# Anomalous telegraph noise: may I ignore a slow exit from state 1?

## Question

I am modelling a single electron trap in an nMOSFET. The trap switches between states 1 and 2, with rate $k_{12}$ for $1\to2$ and $k_{21}$ for $2\to1$. From state 2 it can also go to a metastable state 3 with rate $k_{23}$, and there the telegraph noise falls silent. My rates are $k_{12}=k_{21}=$ 1000 s⁻¹ and $k_{23}=$ 1 s⁻¹.

For a burst entered in state 2, I have these two means, the burst length $T_0$ and the number of visits to state 2, $N_0$:

$$T_0=\frac{1+k_{21}/k_{12}}{k_{23}},\qquad N_0=1+\frac{k_{21}}{k_{23}} .$$

With my rates they give 2 s and 1001 visits.

Both formulas take it that the trap cannot go silent directly from state 1. Suppose there is such a path, $1\to3$, with a rate $k_{13}$. If $k_{13}\ll k_{12}$, nearly every stay in state 1 still ends with a return to state 2. Is that enough to ignore the path? If not, what is the first correction to $T_0$ and $N_0$?

## Answer

**No, $k_{13}\ll k_{12}$ is not enough.** When the switching is fast against $k_{23}$, as in your trap, the quantity that has to be small is

$$x=\frac{k_{13}\,k_{21}}{k_{12}\,k_{23}} .$$

With your equal switching rates, this means that $k_{13}$ has to be small against $k_{23}$, which is a thousand times slower than $k_{12}$. To first order in $k_{13}$,

$$T\approx T_0\left[1-x\left(1+\frac{k_{23}}{k_{12}+k_{21}}\right)\right],\qquad N\approx N_0\,(1-x).$$

You give no value for $k_{13}$, so I take an assumed one, $k_{13}=$ 0.1 s⁻¹. The first correction then shortens the burst by 10.0 percent and lowers the number of visits by 10 percent. Here is where the assumption sits and how the correction follows.

### Conventions

All rates are constant in time, and the next jump depends on the present state alone. A burst starts when the trap arrives in state 2 and ends when it arrives in state 3. A visit is one unbroken stay in a state, and the stay that opens the burst counts as the first visit to state 2. $T$ and $N$ are means over many bursts.

### Where the assumption enters

Let $t_1$ and $t_2$ be the mean times left until silence when the trap has just arrived in state 1 or state 2. A stay in state 2 lasts $1/(k_{21}+k_{23})$ on average, and it ends in state 1 with probability $k_{21}/(k_{21}+k_{23})$. Hence

$$t_2=\frac{1}{k_{21}+k_{23}}+\frac{k_{21}}{k_{21}+k_{23}}\,t_1 .$$

For state 1 your formulas use

$$t_1=\frac{1}{k_{12}}+1\cdot t_2 .$$

The factor 1 in front of $t_2$ is the assumption: the trap returns from state 1 with certainty. Inserting $t_1$ and multiplying by $k_{21}+k_{23}$ gives

$$k_{23}\,t_2=1+\frac{k_{21}}{k_{12}},$$

which is your $T_0$.

The count uses the same certainty. If every stay in state 1 leads back to state 2, each visit to state 2 is followed by another one with probability $k_{21}/(k_{21}+k_{23})$. The number of visits is then geometrically distributed, with mean $(k_{21}+k_{23})/k_{23}=N_0$.

### Opening the second exit

With the path $1\to3$ open, a stay in state 1 lasts $1/(k_{12}+k_{13})$ on average and leads back to state 2 with probability $k_{12}/(k_{12}+k_{13})$. The equation for state 1 becomes

$$t_1=\frac{1}{k_{12}+k_{13}}+\frac{k_{12}}{k_{12}+k_{13}}\,t_2 .$$

Insert this into the equation for $t_2$ and multiply by $(k_{21}+k_{23})(k_{12}+k_{13})$:

$$\left[(k_{21}+k_{23})(k_{12}+k_{13})-k_{21}k_{12}\right]t_2=k_{12}+k_{13}+k_{21}.$$

The bracket is

$$\Delta=k_{12}k_{23}+k_{21}k_{13}+k_{23}k_{13},$$

so the mean burst length is

$$T=\frac{k_{12}+k_{21}+k_{13}}{\Delta}.$$

For the count, one visit to state 2 is now followed by another with probability

$$\rho=\frac{k_{21}}{k_{21}+k_{23}}\cdot\frac{k_{12}}{k_{12}+k_{13}} .$$

The mean number of visits is $1/(1-\rho)$, or

$$N=\frac{(k_{21}+k_{23})(k_{12}+k_{13})}{\Delta}.$$

Setting $k_{13}=0$ returns $T_0$ and $N_0$.

### The first correction

Take $k_{12}k_{23}$ out of $\Delta$:

$$\Delta=k_{12}k_{23}\left[1+x\left(1+\frac{k_{23}}{k_{21}}\right)\right].$$

The two ratios to your results are then

$$\frac{T}{T_0}=\frac{1+k_{13}/(k_{12}+k_{21})}{1+x(1+k_{23}/k_{21})},\qquad
\frac{N}{N_0}=\frac{1+k_{13}/k_{12}}{1+x(1+k_{23}/k_{21})}.$$

The definition of $x$ gives $k_{13}/k_{12}=x\,k_{23}/k_{21}$. In $N/N_0$ the first-order term of the numerator therefore cancels the small part of the denominator, and

$$\frac{N}{N_0}=1-x+x^2\left(1+\frac{k_{23}}{k_{21}}\right)-\dots$$

In $T/T_0$ the cancellation is partial. The first-order term is

$$\frac{k_{13}}{k_{12}+k_{21}}-x-\frac{k_{13}}{k_{12}}
=-x-\frac{k_{13}k_{21}}{k_{12}(k_{12}+k_{21})}
=-x\left(1+\frac{k_{23}}{k_{12}+k_{21}}\right).$$

These are the corrections stated at the top. Both series converge when $x(1+k_{23}/k_{21})<1$.

### Why comparing with $k_{12}$ misleads

The comparison $k_{13}\ll k_{12}$ concerns a single stay in state 1. For the assumed $k_{13}$, the chance that one stay ends in silence is 0.0100 percent. But without the second exit, a burst contains on average $k_{21}/k_{23}=$ 1000 stays in state 1, and each of them offers that chance again.

The step from a single stay to a whole burst is plotted here as the probability of returning from one stay in state 1 and the full ratio $T/T_0$, both against $k_{13}$, with $k_{12}=k_{21}=$ 1000 s⁻¹ and $k_{23}=$ 1 s⁻¹ held fixed. At $k_{13}=k_{23}$ the return probability is still 99.9 percent, but the burst has already shrunk to about half of $T_0$. The return probability falls to one half only at $k_{13}=k_{12}$, where hardly anything is left of the burst.

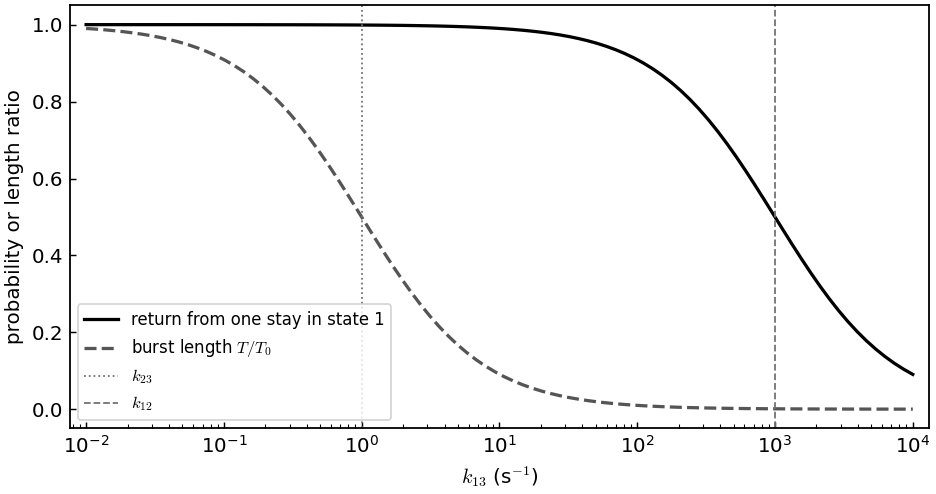

It is simpler to count time. Without the second exit, a burst spends the mean total time

$$\frac{k_{21}}{k_{23}}\cdot\frac{1}{k_{12}}$$

in state 1. Multiplying by $k_{13}$ gives $x$. So $x$ is the second exit rate times the time for which that exit is on offer. In your case this time is 1 s per burst.

The fast-switching limit says the same. Multiply $k_{12}$ and $k_{21}$ by a common factor and let it grow without bound, with $k_{13}$ and $k_{23}$ fixed. Then

$$\frac1T\;\to\;\frac{k_{12}}{k_{12}+k_{21}}\,k_{23}+\frac{k_{21}}{k_{12}+k_{21}}\,k_{13}.$$

The weights are the fractions of time that the fast switching spends in state 2 and in state 1. The burst ends at the time-weighted average of the two exit rates, so $k_{13}$ competes with $k_{23}$.

### A check through the exits

Let $q$ be the fraction of bursts that end through $1\to3$. The remaining fraction $1-q$ ends through $2\to3$. Each visit to state 2 ends in state 3 with probability $k_{23}/(k_{21}+k_{23})=1/N_0$, whatever happened before. The mean number of $2\to3$ jumps per burst is therefore $N/N_0$, and it must equal $1-q$:

$$N=N_0(1-q),\qquad q=\frac{k_{13}k_{21}}{\Delta}.$$

To first order $q=x$, which confirms the correction to the count.

The length follows in the same way. The mean total time in state 2 is $(1-q)/k_{23}$. During it the trap jumps to state 1 at rate $k_{21}$, and each stay there lasts $1/(k_{12}+k_{13})$. Thus

$$T=\frac{1-q}{k_{23}}\left(1+\frac{k_{21}}{k_{12}+k_{13}}\right).$$

The factor $1-q$ says that there are fewer switching cycles. The bracket says that each stay in state 1 is a little shorter, and this supplies the extra term $x\,k_{23}/(k_{12}+k_{21})$ in $T$.

### Size of the correction for your trap

The table uses your three rates and three assumed values of $k_{13}$. "Linear" means the first correction, and "full" means the formulas with $\Delta$.

| $k_{13}$ (s⁻¹) | $x$ | $T$ linear (s) | $T$ full (s) | $N$ linear | $N$ full |
|---|---|---|---|---|---|
| 0.01 | 0.0100 | 1.9800 | 1.9802 | 991.0 | 991.1 |
| 0.1 | 0.100 | 1.7999 | 1.8181 | 900.9 | 910.0 |
| 0.5 | 0.500 | 0.99950 | 1.3332 | 500.5 | 667.4 |

In the middle row, the second-order term $x^2(1+k_{23}/k_{21})$ adds back 1.00 percent of $N_0$. In the last row $x$ is no longer small, and the full formulas are the ones to use.

Now take an assumed $k_{13}=$ 10 s⁻¹, which is 1 percent of $k_{12}$. A stay in state 1 still returns to state 2 with a probability of 99.0 percent, so your criterion looks well satisfied. Yet the full formulas give a burst of 0.183 s with 91.8 visits. The burst has less than a tenth of the length that $T_0$ predicts.

### Can the burst data reveal the second exit?

**The ratio of length to count hardly helps.** Dividing the two full formulas gives

$$\frac{T}{N}=\frac{k_{12}+k_{21}+k_{13}}{(k_{21}+k_{23})(k_{12}+k_{13})},$$

and to first order this differs from $T_0/N_0$ by the relative amount $-x\,k_{23}/(k_{12}+k_{21})$. For the assumed $k_{13}$ of 0.1 s⁻¹ that is a decrease of 0.00500 percent, because length and count shrink almost together.

**A fit with your formulas absorbs the second exit into $k_{23}$.** Suppose $k_{12}$ and $k_{21}$ are known and you solve $T_0=T$ for $k_{23}$. At the same $k_{13}$ you get 1.100 s⁻¹. Solving $N_0=N$ gives 1.100 s⁻¹. The two values agree closely with each other, and both exceed the true $k_{23}$ of 1 s⁻¹.

**The last step in the current does not help either.** Let states 2 and 3 both hold the trapped electron and give the same drain current, while state 1 is empty. If the burst ends through $1\to3$, its last visible step goes from the empty to the filled level. If it ends through $2\to3$ after at least one stay in state 1, the last visible step is the preceding $1\to2$, which looks the same. There is also a small effect on the count. If you count filled stretches, including the one in which the silence begins, a direct $1\to3$ jump adds a stretch that is no visit to state 2. The mean count is then $N+q$, with $q=$ 0.0909 here.

**Changing the ratio $k_{21}/k_{12}$ does help,** provided $k_{13}$ and $k_{23}$ stay fixed while you change it. In the fast-switching limit above, $1/T$ is linear in the fraction of time spent in state 2. The line reaches $k_{23}$ when that fraction is 1 and $k_{13}$ when it is 0. Your formula is the case in which the line passes through the origin.

### The way back from silence

A path $1\to3$ comes with a reverse path $3\to1$ if the trap is in equilibrium with a single electron reservoir. Detailed balance for the occupation probabilities $p_i$ then requires

$$p_1k_{12}=p_2k_{21},\qquad p_2k_{23}=p_3k_{32},\qquad p_1k_{13}=p_3k_{31}.$$

Dividing the third relation by the second and using the first gives

$$\frac{k_{31}}{k_{32}}=\frac{p_1k_{13}}{p_2k_{23}}=\frac{k_{21}k_{13}}{k_{12}k_{23}}=x .$$

So the same $x$ fixes how bursts begin: a fraction $x/(1+x)$ of them starts in state 1. Your $T$ and $N$ refer to bursts entered in state 2, so this leaves the results above untouched.

If you average over all bursts instead, you need the mean length for a start in state 1. Exchanging the roles of the two states in the formula for $T$ gives $(k_{12}+k_{21}+k_{23})/\Delta$, which exceeds $T$ by $(k_{23}-k_{13})/\Delta$. Weighted with $x/(1+x)$, this lengthens the average by 0.0744 ms for the assumed $k_{13}$ of 0.1 s⁻¹. That is less than a thousandth of the shortening caused by the second exit.

### Result

For constant rates, fast switching ($k_{12}+k_{21}\gg k_{23}$) and a burst entered in state 2, the condition for your two formulas is

$$k_{13}\ll\frac{k_{12}k_{23}}{k_{21}} .$$

For your trap the right-hand side is 1 s⁻¹. When $x(1+k_{23}/k_{21})$ is small, multiply $N_0$ by $1-x$ and $T_0$ by $1-x[1+k_{23}/(k_{12}+k_{21})]$. When it is not, use the formulas with $\Delta$.